\section{Ramp lag across a die stack in thermocompression bonding}

A bonding tool that heats a stack of dies from above must send the heat for the lower dies through all the joints above them. During a temperature ramp each die therefore trails the tool. The lag follows from one heat balance per die, and the same balances give the time in which it builds up and decays.

\subsection{Premises and conventions}

The dies are numbered $i=1,\dots,n$ from the top, and the tool has the index $0$. The model rests on five premises.
\begin{enumerate}
\item Each die has one temperature $T_i(t)$ and the same constant heat capacity $C$, in J/K.
\item Neighbouring dies are joined by a constant thermal resistance $R$, in K/W. The interface between the tool and the top die has the same resistance $R$.
\item The joints store no heat, and no heat is released or absorbed by melting or reaction.
\item The base of die $n$ and the side faces of the stack are insulated.
\item The tool and all the dies start at the temperature $T_{\mathrm s}$. From $t=0$ the tool follows $T_0(t)=T_{\mathrm s}+rt$ with constant $r>0$.
\end{enumerate}
The lag of die $i$ is defined as
\begin{equation}
\theta_i(t)=T_0(t)-T_i(t),\qquad \theta_0=0 ,
\label{eq:lagdef}
\end{equation}
so that a positive lag means a die colder than the tool. The heat flow through resistance $k$, which lies between $k-1$ and $k$, is counted positive downwards:
\begin{equation}
q_k=\frac{T_{k-1}-T_k}{R}=\frac{\theta_k-\theta_{k-1}}{R},\qquad k=1,\dots,n .
\label{eq:flow}
\end{equation}

\subsection{Heat balances}

Die $i$ gains $q_i$ from above and loses $q_{i+1}$ to the die below. The insulated base is expressed by $q_{n+1}=0$. Energy conservation then gives
\begin{equation}
C\,\frac{dT_i}{dt}=q_i-q_{i+1},\qquad i=1,\dots,n .
\label{eq:balance}
\end{equation}
During the ramp $dT_i/dt=r-d\theta_i/dt$. Inserting this and the flows \eqref{eq:flow} into \eqref{eq:balance}, and multiplying by $R$, yields
\begin{equation}
RC\,\frac{d\boldsymbol\theta}{dt}=rRC\,\mathbf 1-A\boldsymbol\theta ,
\label{eq:ode}
\end{equation}
where $\mathbf 1$ is the column of $n$ ones. The action of the symmetric matrix $A$ is
\begin{equation}
(A\mathbf x)_i=2x_i-x_{i-1}-x_{i+1}\ (i<n),\qquad (A\mathbf x)_n=x_n-x_{n-1},\qquad x_0=0 .
\label{eq:A}
\end{equation}

\subsection{The lag in the steady ramp}

In the steady ramp the lags are constant, so every die warms at the rate $r$. Equation \eqref{eq:balance} becomes $q_i-q_{i+1}=Cr$. Summing it from $i=k$ to $i=n$ cancels all the intermediate flows, and with $q_{n+1}=0$ there remains
\begin{equation}
q_k=(n-k+1)\,Cr .
\label{eq:qk}
\end{equation}
Resistance $k$ thus carries the heat for the $n-k+1$ dies beneath it. The lag of die $m$ is the sum of the temperature drops across the first $m$ resistances:
\begin{equation}
\theta_m^{\mathrm s}=R\sum_{k=1}^{m}q_k
=rRC\sum_{k=1}^{m}(n-k+1)
=rRC\left[m(n+1)-\frac{m(m+1)}{2}\right]
=rRC\,\frac{m(2n-m+1)}{2} .
\label{eq:profile}
\end{equation}
For the bottom die, $m=n$, this is
\begin{equation}
\boxed{\;\theta_n^{\mathrm s}=rRC\,\frac{n(n+1)}{2}\;}
\label{eq:result}
\end{equation}
All the drops are positive, so the bottom die has the largest lag.

The top interface contributes $Rq_1=nrRC$, which is the fraction $2/(n+1)$ of the total. The remainder is the temperature difference between the top and bottom dies,
\begin{equation}
\theta_n^{\mathrm s}-\theta_1^{\mathrm s}=rRC\,\frac{n(n-1)}{2} .
\label{eq:inner}
\end{equation}
If the top interface has a different resistance $R_{\mathrm t}$, the flows \eqref{eq:qk} are unchanged, because they follow from the heat balances alone. The bottom lag is then $rC\,[\,nR_{\mathrm t}+Rn(n-1)/2\,]$, which reduces to \eqref{eq:result} for $R_{\mathrm t}=R$.

\subsection{Approach to the steady ramp}

It remains to show that the stack reaches this state. For any real $\mathbf x$ with $x_0=0$,
\begin{equation}
\mathbf x^{\mathsf T}A\mathbf x=\sum_{k=1}^{n}(x_k-x_{k-1})^2 .
\label{eq:form}
\end{equation}
When the right side is expanded, $x_k^2$ appears twice for $k<n$ and once for $k=n$, and each pair of neighbours contributes $-2x_kx_{k-1}$. These are the terms that \eqref{eq:A} produces. The sum vanishes only if all the differences vanish, and $x_0=0$ then forces $\mathbf x=0$. Hence $A$ is positive definite and invertible, and the steady solution $\boldsymbol\theta^{\mathrm s}=rRC\,A^{-1}\mathbf 1$ is unique.

Subtracting the steady equation from \eqref{eq:ode} gives $RC\,d(\boldsymbol\theta-\boldsymbol\theta^{\mathrm s})/dt=-A(\boldsymbol\theta-\boldsymbol\theta^{\mathrm s})$. With $\boldsymbol\theta(0)=0$ the solution is
\begin{equation}
\boldsymbol\theta(t)=\boldsymbol\theta^{\mathrm s}-e^{-At/RC}\,\boldsymbol\theta^{\mathrm s} .
\label{eq:rampsol}
\end{equation}
Since the eigenvalues of $A$ are positive, the second term decays to zero.

The lag rises towards its limit without overshoot. Differentiating \eqref{eq:rampsol} and using $A\boldsymbol\theta^{\mathrm s}=rRC\,\mathbf 1$ gives
\begin{equation}
\frac{d\boldsymbol\theta}{dt}=r\,e^{-At/RC}\,\mathbf 1
=r\,e^{-2t/RC}\,e^{(2I-A)t/RC}\,\mathbf 1 ,
\label{eq:monotone}
\end{equation}
where $I$ is the unit matrix. The entries of $2I-A$ are $0$ or $1$. The power series of the last exponential therefore has non-negative entries, and its leading term $I$ makes every row sum positive. Each lag increases throughout the ramp, and \eqref{eq:result} is an upper bound for the lag at any finite time. A permitted lag $\Delta$ is consequently respected for every ramp duration if
\begin{equation}
r\le\frac{2\Delta}{n(n+1)RC} .
\label{eq:rmax}
\end{equation}

\subsection{Relaxation times}

The eigenvectors of $A$ have the form $v_i=\sin(i\varphi)$. This choice satisfies $v_0=0$, and the identity $\sin((i+1)\varphi)+\sin((i-1)\varphi)=2\cos\varphi\,\sin(i\varphi)$ gives the eigenvalue $2-2\cos\varphi=4\sin^2(\varphi/2)$ for the rows $i<n$. The last row of \eqref{eq:A} agrees with the others if $v_{n+1}=v_n$, that is, if
\begin{equation}
\sin((n+1)\varphi)-\sin(n\varphi)=2\cos\!\left(\tfrac{2n+1}{2}\varphi\right)\sin\frac{\varphi}{2}=0 .
\label{eq:quant}
\end{equation}
The solutions in $0<\varphi<\pi$ are $\varphi_j=2a_j$, with
\begin{equation}
a_j=\frac{(2j-1)\pi}{2(2n+1)},\qquad
\lambda_j=4\sin^2a_j,\qquad
\tau_j=\frac{RC}{\lambda_j},\qquad j=1,\dots,n .
\label{eq:tau}
\end{equation}
These $n$ eigenvalues are distinct, so the set is complete. The slowest relaxation time is $\tau_1$.

The relaxation times also fix the lag. The inverse matrix is
\begin{equation}
(A^{-1})_{ij}=\min(i,j) .
\label{eq:inverse}
\end{equation}
To verify this, fix $j$ and consider the step $\min(i,j)-\min(i-1,j)$, which is $1$ for $i\le j$ and $0$ for $i>j$. For $i<n$, the action of $A$ is the step at $i$ minus the step at $i+1$, which is $1$ for $i=j$ and $0$ otherwise. In the last row it is the step at $n$, which is $1$ for $j=n$ and $0$ otherwise. The product is therefore the unit matrix.

The diagonal elements of $A^{-1}$ are $1,\dots,n$, and its trace is the sum of the $1/\lambda_j$. Hence
\begin{equation}
D\equiv\frac{\theta_n^{\mathrm s}}{r}=RC\,\frac{n(n+1)}{2}=RC\,\operatorname{tr}A^{-1}=\sum_{j=1}^{n}\tau_j .
\label{eq:delay}
\end{equation}
In the steady ramp $T_n(t)=T_{\mathrm s}+r(t-D)$: the bottom die has the temperature that the tool had a time $D$ earlier. This delay is the sum of all the relaxation times of the stack.

\subsection{Decay of the lag during a hold}

Let the tool stop at a fixed temperature after the steady ramp has been reached, and let $t'$ be the time since the stop. The source term in \eqref{eq:ode} vanishes, and the lags decay as
\begin{equation}
\boldsymbol\theta^{\mathrm h}(t')=e^{-At'/RC}\,\boldsymbol\theta^{\mathrm s}
=rRC\,e^{-At'/RC}A^{-1}\mathbf 1 .
\label{eq:hold}
\end{equation}
Comparison with \eqref{eq:rampsol} shows that the lag left after a hold of a given length equals the amount still missing from the steady lag after a ramp of the same length.

For the bottom die, $\mathbf 1$ is expanded in the eigenvectors $\mathbf v_j$ with elements $\sin(2ia_j)$. Three quantities are needed.

First, since $\sin((2n+1)\varphi_j)=0$, the squared norm is
\begin{equation}
\sum_{i=1}^{n}\sin^2(i\varphi_j)
=\frac n2-\frac12\sum_{i=1}^{n}\cos(2i\varphi_j)
=\frac n2-\frac{\sin((2n+1)\varphi_j)-\sin\varphi_j}{4\sin\varphi_j}
=\frac{2n+1}{4} .
\label{eq:norm}
\end{equation}
Second, the column sums of $A$ are $1,0,\dots,0$. Summing the rows of $A\mathbf v_j=\lambda_j\mathbf v_j$ therefore gives
\begin{equation}
\mathbf 1^{\mathsf T}\mathbf v_j=\frac{\sin(2a_j)}{\lambda_j}=\frac{\cos a_j}{2\sin a_j} .
\label{eq:overlap}
\end{equation}
Third, $2na_j=(2j-1)\pi/2-a_j$, so the bottom element is $\sin(2na_j)=(-1)^{j-1}\cos a_j$.

The contribution of mode $j$ to \eqref{eq:hold} is the overlap times the bottom element, divided by the squared norm and by $\lambda_j$. This gives
\begin{equation}
\theta_n^{\mathrm h}(t')=rRC\sum_{j=1}^{n}(-1)^{j-1}\,
\frac{\cos^2a_j}{2(2n+1)\sin^3a_j}\;e^{-t'/\tau_j} .
\label{eq:holdbottom}
\end{equation}
At $t'=0$ it equals the steady lag \eqref{eq:result}.

\subsection{Numerical illustration}

Consider a model stack of 12 dies, each with an area of 1 cm$^2$ and a thickness of 50 $\mu$m, heated at 50 K/s. The volumetric heat capacity of a die is assumed to be 1.6 J/(cm$^3$\,K). Multiplication by the die volume gives $C=$ 0.00800 J/K.

Neighbouring dies are joined by 20000 Cu pillars. Each pillar joint, including its solder cap and the wiring layers in series with it, has an assumed resistance $R_{\mathrm p}$ of 2000 K/W, and the space between the pillars is assumed to carry no heat. All the pillars of a layer see the same temperature difference, so their heat flows add and $R=R_{\mathrm p}/N_{\mathrm p}$, where $N_{\mathrm p}$ is the number of pillars. This gives $R=$ 0.100 K/W. The tool interface is assumed to have the same resistance.

The product $RC$ is 0.800 ms. From \eqref{eq:qk}, the heat flow into the top die is 4.80 W. Equation \eqref{eq:result} gives the steady lag of the bottom die as
\begin{center}
$\theta_n^{\mathrm s}=$ 3.12 K.
\end{center}
Of this, 0.480 K falls across the tool interface and 2.64 K lies between the top and bottom dies. The delay $D$ is 62.4 ms, and the slowest relaxation time $\tau_1$ is 50.7 ms.

If the tool stops after the steady ramp has been reached, \eqref{eq:holdbottom} leaves a bottom lag of 0.448 K after a hold of 0.1 s. These values belong to the model stack with its assumed heat capacity and resistances.

The lag of the bottom die is plotted against the time since the start of the ramp and, for a hold that follows a steady ramp, against the time since the stop, with $n=$ 12, $r=$ 50 K/s and $RC=$ 0.800 ms held fixed. During the ramp the lag rises without overshoot towards the steady value of 3.12 K, and during the hold it decays from this value towards zero. At equal times the two curves add up to the steady lag, so they cross at half of it.

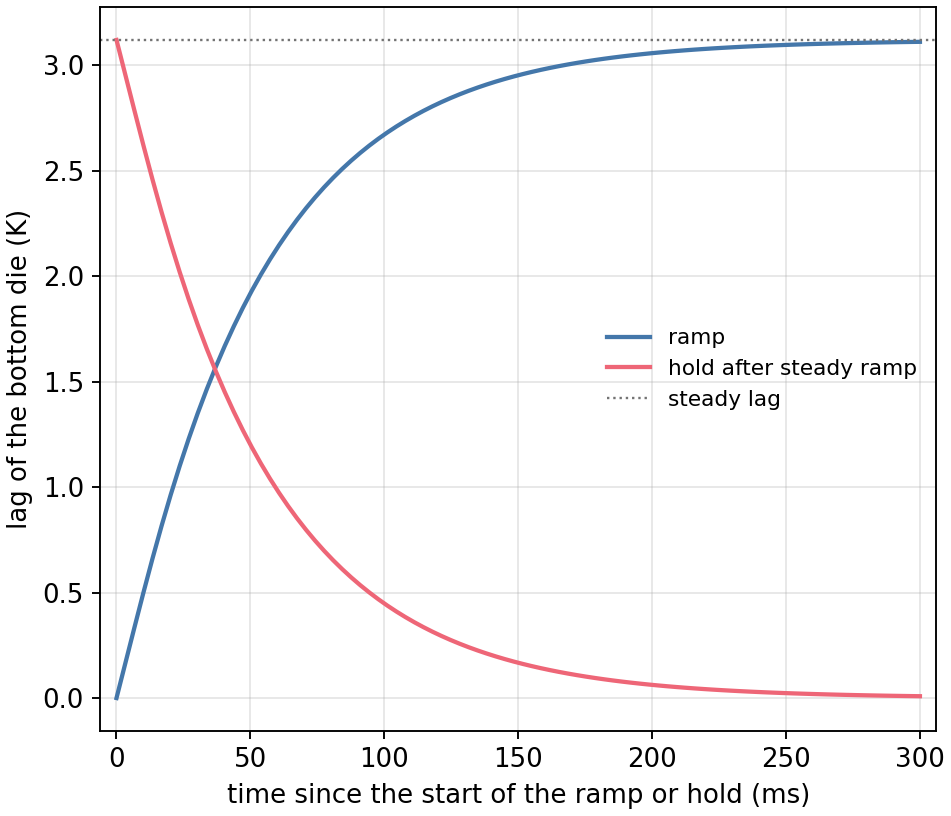

